\subsection*{Premises}

\textbf{Student.} Silicon is implanted with germanium, melted from the surface to a depth beyond the germanium peak, and left to freeze. I want the final germanium profile. Why can't I give germanium a fixed partition ratio and treat it as a dilute impurity?

\textbf{Lecturer.} Because the melt need not stay dilute. We shall see that a fixed ratio below one ends by predicting a germanium fraction greater than one, so we count both species on the same footing. Let $z$ be the depth below the surface. At the moment of deepest melting the liquid fills $0<z<L$. Later it fills $0<z<h$, with $h$ falling from $L$ to zero. Let $N_{\mathrm{Si}}$ and $N_{\mathrm{Ge}}$ be the numbers of atoms per unit area left in the melt, treated as continuous variables, and let $N$ be their sum. A subscript $0$ marks the start of freezing, when both amounts are positive.

The germanium atomic fraction of the melt is $x=N_{\mathrm{Ge}}/N$, and that of the solid forming at the front is $y$. The partition ratios are quotients of atomic fractions, solid over liquid:
\begin{equation}
K_{\mathrm{Ge}}=\frac{y}{x},\qquad K_{\mathrm{Si}}=\frac{1-y}{1-x}.
\label{eq:K}
\end{equation}

\textbf{Student.} Those are definitions. What are you assuming?

\textbf{Lecturer.} Five things.
\begin{enumerate}
\item The front is planar and moves toward the surface without reversing, and no solid forms elsewhere in the melt.
\item No atoms cross the free surface, in either direction.
\item The melt is fully mixed, so the liquid at the front has the composition $x$ of the whole melt.
\item There is no diffusion in the solid, so each layer keeps the composition with which it froze.
\item The quotient $A=K_{\mathrm{Si}}/K_{\mathrm{Ge}}$ is a positive constant throughout the freezing.
\end{enumerate}
To turn amounts into depths I add a sixth premise: the number of atoms per unit volume, $n$, is the same in liquid and solid and at every composition.

\textbf{Student.} The fifth looks contrived. Why not take each ratio to be constant? Their quotient would then be constant too.

\textbf{Lecturer.} The two ratios are not independent. The atomic fractions in the solid add up to one, so Eq.~\eqref{eq:K} requires
\begin{equation}
K_{\mathrm{Ge}}\,x+K_{\mathrm{Si}}\,(1-x)=1.
\label{eq:sum}
\end{equation}
Suppose both were constant over an interval of $x$. The coefficient of $x$ would have to vanish, giving $K_{\mathrm{Ge}}=K_{\mathrm{Si}}$, and the constant term would give $K_{\mathrm{Si}}=1$. There would be no segregation. Fixing the quotient leaves a common factor free, and Eq.~\eqref{eq:sum} determines it. Insert $K_{\mathrm{Si}}=AK_{\mathrm{Ge}}$ and solve:
\begin{equation}
K_{\mathrm{Ge}}=\frac{1}{x+A(1-x)},\qquad
K_{\mathrm{Si}}=\frac{A}{x+A(1-x)},\qquad
y=\frac{x}{x+A(1-x)}.
\label{eq:law}
\end{equation}
As $x$ goes from zero to one, $K_{\mathrm{Ge}}$ goes from $1/A$ to one and $K_{\mathrm{Si}}$ goes from one to $A$, while $y$ stays between zero and one.

\textbf{Student.} The arithmetic is consistent, but the temperature of the front can change with composition. Can the quotient stay fixed while the temperature moves?

\textbf{Lecturer.} Here is a model in which it does. Let both phases be ideal solutions, in equilibrium at the front at temperature $T$. Give each pure element $i$ a melting temperature $T_i$ and a heat of fusion per atom $H_i$ that is independent of temperature. The chemical potential of the pure liquid then exceeds that of the pure solid by $H_i(1-T/T_i)$. Mixing adds to each chemical potential $k_BT$ times the logarithm of the atomic fraction in that phase, with $k_B$ the Boltzmann constant. Equating the chemical potentials of species $i$ in the two phases gives
\begin{equation}
\ln K_i=\frac{H_i}{k_B}\left(\frac{1}{T}-\frac{1}{T_i}\right).
\end{equation}
If the two heats of fusion have a common value $H$, then $T$ cancels in the difference:
\begin{equation}
\ln A=\frac{H}{k_B}\left(\frac{1}{T_{\mathrm{Ge}}}-\frac{1}{T_{\mathrm{Si}}}\right).
\end{equation}
In this model $A$ is constant, and it exceeds one if $T_{\mathrm{Si}}>T_{\mathrm{Ge}}$. From here on I use premise 5 itself, whether or not the front is in equilibrium.

\subsection*{The power law}

\textbf{Lecturer.} Let a thin layer freeze, so that $N$ changes by $dN<0$. By premises 1 and 2 the melt loses the atoms of this layer and no others, and by premise 4 none come back from the solid. The layer has germanium fraction $y$, so
\begin{equation}
dN_{\mathrm{Ge}}=y\,dN,\qquad dN_{\mathrm{Si}}=(1-y)\,dN.
\label{eq:balance}
\end{equation}
By premise 3 the liquid from which it forms has the fractions $N_{\mathrm{Ge}}/N$ and $N_{\mathrm{Si}}/N$. Hence $y=K_{\mathrm{Ge}}N_{\mathrm{Ge}}/N$ and $1-y=K_{\mathrm{Si}}N_{\mathrm{Si}}/N$. Substitute these and divide each balance by its own amount:
\begin{equation}
\frac{dN_{\mathrm{Ge}}}{N_{\mathrm{Ge}}}=K_{\mathrm{Ge}}\frac{dN}{N},\qquad
\frac{dN_{\mathrm{Si}}}{N_{\mathrm{Si}}}=K_{\mathrm{Si}}\frac{dN}{N}.
\label{eq:logs}
\end{equation}

\textbf{Student.} You divided by the amounts. What if one species runs out while there is still liquid?

\textbf{Lecturer.} By Eq.~\eqref{eq:law} neither ratio exceeds the larger of $A$ and $1/A$. A finite change in $\ln N$ therefore produces a finite change in the logarithm of each amount. Both amounts stay positive as long as $N$ is positive.

\textbf{Student.} I still can't integrate either equation as it stands. Each ratio depends on $x$, and $x$ is what we are looking for.

\textbf{Lecturer.} Both equations contain the same unknown factor, $K_{\mathrm{Ge}}\,dN/N$, because $K_{\mathrm{Si}}=AK_{\mathrm{Ge}}$. Eliminate it:
\begin{equation}
d\ln N_{\mathrm{Si}}=A\,d\ln N_{\mathrm{Ge}}.
\label{eq:diff}
\end{equation}
By premise 5, $A$ comes outside the integral. Integrating from the start of freezing gives $\ln(N_{\mathrm{Si}}/N_{\mathrm{Si},0})=A\ln(N_{\mathrm{Ge}}/N_{\mathrm{Ge},0})$, and so
\begin{equation}
\boxed{\;\frac{N_{\mathrm{Si}}}{N_{\mathrm{Si},0}}=\left(\frac{N_{\mathrm{Ge}}}{N_{\mathrm{Ge},0}}\right)^{A}\;}
\label{eq:power}
\end{equation}

\textbf{Student.} Where did you take germanium to be dilute? And where is the speed of the front?

\textbf{Lecturer.} No step required $x$ to be small, and time does not appear in Eq.~\eqref{eq:balance}. The result holds for any initial fraction $0<x_0<1$ and for any history of the front speed, provided premises 1 to 5 hold. The sixth premise has not yet been used.

\textbf{Student.} The exponent seems to be on the wrong side. You say that $A>1$ favours germanium in the melt, yet silicon gets the higher power.

\textbf{Lecturer.} The base is less than one. Write $u=N_{\mathrm{Ge}}/N_{\mathrm{Ge},0}$ for the share of germanium still in the liquid. The share of silicon is $u^A$, and for $A>1$ and $0<u<1$ this is smaller than $u$. Silicon is used up faster, and the ratio of germanium to silicon in the melt grows as $u^{1-A}$.

\textbf{Student.} Suppose $A$ drifts as the composition changes. Do I lose everything?

\textbf{Lecturer.} Equation~\eqref{eq:diff} survives, since constancy was first used in integrating it. If $A$ stays between constants $A_1$ and $A_2$, with $0<A_1\le A_2$, the integral of $A\,d\ln u$ from the start of freezing lies between $A_2\ln u$ and $A_1\ln u$. Since $\ln u$ is negative,
\begin{equation}
u^{A_2}\le\frac{N_{\mathrm{Si}}}{N_{\mathrm{Si},0}}\le u^{A_1}.
\end{equation}
For the profile I return to constant $A$.

\subsection*{The profile in the solid}

\textbf{Student.} So far this describes a liquid that disappears. I asked for the composition of the solid against depth.

\textbf{Lecturer.} Let $f=N/N_0$ be the fraction of all melt atoms still liquid. The initial amounts are $x_0N_0$ and $(1-x_0)N_0$, so Eq.~\eqref{eq:power} gives
\begin{equation}
f=x_0u+(1-x_0)u^A.
\label{eq:f}
\end{equation}
By the sixth premise $N=nh$ and $N_0=nL$, so the layer that freezes at this stage lies at $z=fL$. The derivative
\begin{equation}
\frac{df}{du}=x_0+A(1-x_0)u^{A-1}
\end{equation}
is positive, and $f$ runs from zero to one as $u$ does. Each depth therefore belongs to a single value of $u$. The melt composition is $x=x_0u/f$. The solid composition, by Eq.~\eqref{eq:balance}, is $y=dN_{\mathrm{Ge}}/dN=x_0\,du/df$. Written out,
\begin{equation}
x=\frac{x_0}{x_0+(1-x_0)u^{A-1}},\qquad
y=\frac{x_0}{x_0+A(1-x_0)u^{A-1}}.
\label{eq:xy}
\end{equation}
Premise 4 preserves this $y$ after the front has passed. Equations~\eqref{eq:f} and \eqref{eq:xy} thus give the final profile, with $u$ as parameter.

\textbf{Student.} For $A>1$ your formulas make $y$ smaller than $x$ at every stage. How can a solid that keeps rejecting germanium end up rich in it?

\textbf{Lecturer.} Each layer is poorer than the melt from which it forms, but that melt grows richer. Differentiate:
\begin{equation}
\frac{dy}{du}=-\frac{A(A-1)\,x_0(1-x_0)\,u^{A-2}}{\left[x_0+A(1-x_0)u^{A-1}\right]^2}.
\end{equation}
For $A>1$ this is negative, and $u$ decreases toward the surface, so $y$ rises toward the surface. The first solid, at $u=1$, has $y=x_0/[x_0+A(1-x_0)]$, which is below $x_0$. In the last solid $u^{A-1}$ tends to zero and $y$ tends to one. That proves the enrichment of the last-frozen surface. For $A=1$ the profile is flat at $x_0$. For $A<1$ the derivative changes sign, $u^{A-1}$ grows without bound, and the surface fraction tends to zero. From now on take $A>1$.

The profile crosses $x_0$ where the denominator of $y$ equals one, which means $Au^{A-1}=1$. Using Eq.~\eqref{eq:f} for the depth, the crossing is at
\begin{equation}
u_*=A^{-1/(A-1)},\qquad z_*=Lu_*\left(x_0+\frac{1-x_0}{A}\right).
\label{eq:cross}
\end{equation}
The enriched layer $z<z_*$ holds the share $u_*$ of the melted germanium, whatever the value of $x_0$.

\textbf{Student.} A limit of one means pure germanium at the surface, however small the dose. Haven't you created germanium somewhere?

\textbf{Lecturer.} Integrate the profile. Since $dz=L\,df$ and $y\,df=x_0\,du$, the mean fraction between the surface and depth $z$ is
\begin{equation}
\bar y(z)=\frac{1}{z}\int_0^z y\,dz'=\frac{x_0u}{f}=x.
\label{eq:mean}
\end{equation}
The top layer has on average the composition that the melt had when it was that thick. At $z=L$ the mean is $x_0$, so germanium is conserved.

A small dose makes the germanium-rich layer thin. By Eq.~\eqref{eq:xy}, $y=1/2$ requires $u^{A-1}=x_0/[A(1-x_0)]$, which lies within the melted layer if $x_0\le A/(1+A)$. At that point the second term of Eq.~\eqref{eq:f} is $1/A$ times the first, so germanium is the majority species down to
\begin{equation}
z_{1/2}=Lx_0\left(1+\frac{1}{A}\right)\left[\frac{x_0}{A(1-x_0)}\right]^{1/(A-1)}.
\label{eq:half}
\end{equation}
This depth vanishes as $x_0$ tends to zero. The value one is a limit at zero thickness, and a layer of finite thickness has the mean given by Eq.~\eqref{eq:mean}.

\subsection*{The dilute law and the mixing premise}

\textbf{Student.} You still owe me the failure of the fixed partition ratio.

\textbf{Lecturer.} Hold $K_{\mathrm{Ge}}$ at its dilute value $k=1/A$. The first of Eqs.~\eqref{eq:logs} then integrates to $u=f^k$, and $y=x_0\,du/df$ becomes the Scheil law,
\begin{equation}
y_{\mathrm{d}}=kx_0f^{k-1}.
\label{eq:dilute}
\end{equation}
Our solution contains it. Let $x_0$ tend to zero at fixed $f>0$: Eq.~\eqref{eq:f} becomes $f=u^A$, and $y/x_0$ tends to $1/(Au^{A-1})=kf^{k-1}$. At fixed $x_0$, however, Eq.~\eqref{eq:dilute} diverges toward the surface, and it exceeds one at depths less than
\begin{equation}
z_{\mathrm{d}}=L\left(\frac{x_0}{A}\right)^{A/(A-1)}.
\label{eq:zd}
\end{equation}
In Eq.~\eqref{eq:law} the ratio $K_{\mathrm{Ge}}$ rises toward one as the melt fills with germanium, and that keeps $y$ below one.

\textbf{Student.} Then I object to premise 3. Rejected germanium is released at the front and needs time to spread. What does full mixing demand of the front speed?

\textbf{Lecturer.} Replace that premise for a moment by diffusion in the liquid with a constant coefficient $D$. The local germanium fraction $X(z,t)$ starts uniform and obeys $\partial_tX=D\,\partial_z^2X$, with $\partial_zX=0$ at the surface by premise 2. The front moves at speed $v=-dh/dt$, at most $v_{\max}$, and Eq.~\eqref{eq:law} applies to the liquid touching it. Differentiating the germanium content of the melt, with its moving upper limit, gives
\begin{equation}
\frac{d}{dt}\int_0^hX\,dz=-vX(h,t)+D\,\partial_zX\big|_{h}.
\end{equation}
This must equal $-vy$, the loss to the solid, so
\begin{equation}
D\,\partial_zX\big|_{h}=v\,[X(h,t)-y].
\end{equation}
The bracket is bounded. By Eq.~\eqref{eq:law}, $x-y$ vanishes at $x=0$ and $x=1$ and is positive in between. Its derivative, $1-A/[x+A(1-x)]^2$, vanishes at $x=\sqrt A/(\sqrt A+1)$, where $y=1/(\sqrt A+1)$. Its largest value is therefore
\begin{equation}
m=\frac{\sqrt A-1}{\sqrt A+1}.
\end{equation}
The slope $\partial_zX$ obeys the same diffusion equation as $X$. It is zero initially and at the surface, and lies between zero and $mv_{\max}/D$ at the front. By the maximum principle for the diffusion equation it lies between those bounds throughout the melt. Integrating over a thickness of at most $L$ gives
\begin{equation}
0\le X(h,t)-X(0,t)\le m\,\frac{v_{\max}L}{D}.
\label{eq:spread}
\end{equation}
The melt thus becomes uniform, as premise 3 states, in the limit $v_{\max}L/D\to0$.

\subsection*{Germanium-implanted silicon melted past the peak}

\textbf{Student.} An implanted profile has a buried peak. Where does its shape enter the numbers?

\textbf{Lecturer.} It enters through $x_0$, since mixing erases the shape within the melt. Take a retained dose $Q=500$~nm$^{-2}$ and a melt depth $L=50$~nm. For the model I assume $n=50$~nm$^{-3}$, $A=2$, and a Gaussian profile with an assumed peak depth $R_p=30$~nm and an assumed width $\sigma=10$~nm. The numbers that follow belong to this model. Before melting, the germanium fraction at $z>0$ is
\begin{equation}
x_{\mathrm{imp}}(z)=x_p\exp\left[-\frac{(z-R_p)^2}{2\sigma^2}\right].
\end{equation}
Write $E_0=\operatorname{erf}[R_p/(\sqrt2\,\sigma)]$ and $E_L=\operatorname{erf}[(L-R_p)/(\sqrt2\,\sigma)]$. The integral of $nx_{\mathrm{imp}}$ over all $z>0$ is $Q$. With no loss during melting, its integral from zero to $L$ is $nLx_0$. Hence
\begin{equation}
x_p=\frac{Q}{n\sigma\sqrt{\pi/2}\,(1+E_0)},\qquad
x_0=\frac{Q}{nL}\,\frac{E_0+E_L}{1+E_0}.
\end{equation}
The implanted peak fraction is $x_p=0.399$. The melt takes in 97.7\% of the dose and starts at $x_0=0.195$. By premise 4 the tail below $L$ stays as implanted.

For $A=2$, Eq.~\eqref{eq:f} is a quadratic in $u$. Its positive root, with $f=z/L$, is
\begin{equation}
u=\frac{w-x_0}{2(1-x_0)},\qquad w=\sqrt{x_0^2+4(1-x_0)\frac{z}{L}}.
\end{equation}
Substituting into Eqs.~\eqref{eq:xy} and \eqref{eq:mean}, and putting $k=1/2$ in Eq.~\eqref{eq:dilute}, we get
\begin{equation}
y=\frac{x_0}{w},\qquad \bar y=\frac{2x_0}{x_0+w},\qquad y_{\mathrm{d}}=\frac{x_0}{2}\sqrt{\frac{L}{z}}.
\end{equation}
In the order of freezing, the germanium fractions are:
\begin{center}
\begin{tabular}{ccccc}
\hline
$z$ (nm) & implanted, $x_{\mathrm{imp}}$ & frozen, $y$ & mean above $z$, $\bar y$ & dilute law, $y_{\mathrm{d}}$\\
\hline
50 & 0.054 & 0.108 & 0.195 & 0.098\\
30 & 0.399 & 0.139 & 0.245 & 0.126\\
10 & 0.054 & 0.237 & 0.383 & 0.219\\
2 & 0.008 & 0.478 & 0.647 & 0.489\\
1 & 0.006 & 0.610 & 0.758 & 0.691\\
\hline
\end{tabular}
\end{center}
By Eq.~\eqref{eq:zd} the dilute law would exceed one within 0.477 nm of the surface. As for mixing, $m=0.172$, so Eq.~\eqref{eq:spread} keeps the spread of the germanium fraction across the melt within 0.01 if $v_{\max}L/D\le 0.0583$.

\textbf{Student.} At the old peak depth the fraction has dropped from 0.399 to 0.139. Has the surface really gained more than the peak had?

\textbf{Lecturer.} It has. By Eq.~\eqref{eq:cross} the frozen profile crosses $x_0$ at $z_*=14.9$~nm. When the front reaches that depth, half of the melted germanium is still liquid, together with a quarter of the melted silicon, as Eq.~\eqref{eq:power} requires. By Eq.~\eqref{eq:half} germanium is the majority species in the last 1.78 nm to freeze. The top 2 nm has a mean germanium fraction of 0.647, which is 3.31 times that of the initial melt and 1.62 times the implanted peak.

The buried peak of $x_{\mathrm{imp}}$ gives way to a frozen profile $y$ that rises steadily toward the surface and crosses $x_0$ at $z_*$, as you see with the fractions plotted against depth on a logarithmic scale for $A=2$, $L=50$ nm and $x_0=0.195$. The dilute law $y_{\mathrm{d}}$ stays close to $y$ through most of the melted layer, but the two part near the surface: $y_{\mathrm{d}}$ passes one at $z_{\mathrm{d}}=0.477$ nm, while $y$ bends over and remains below one.

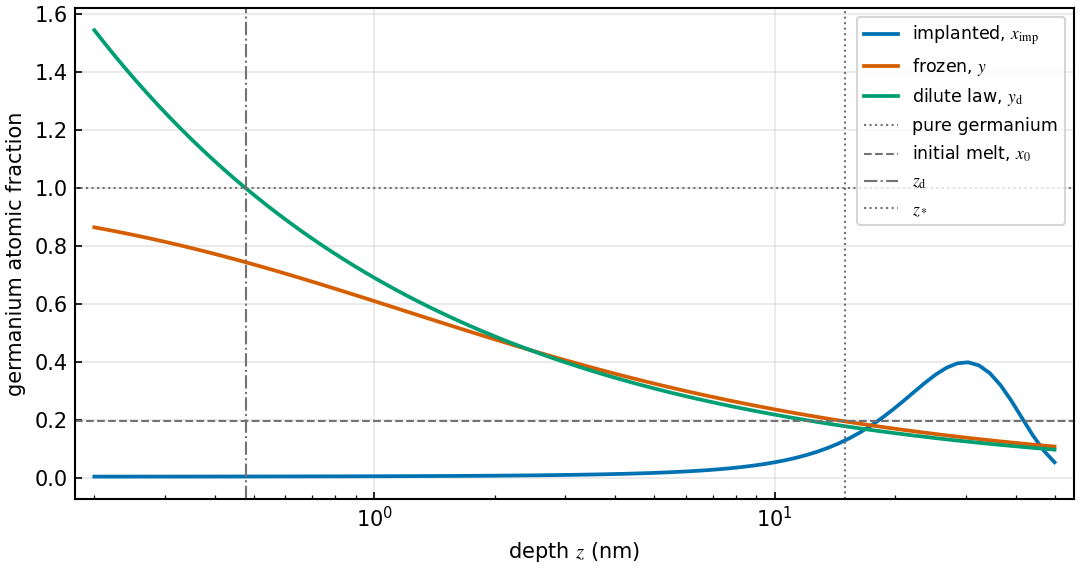

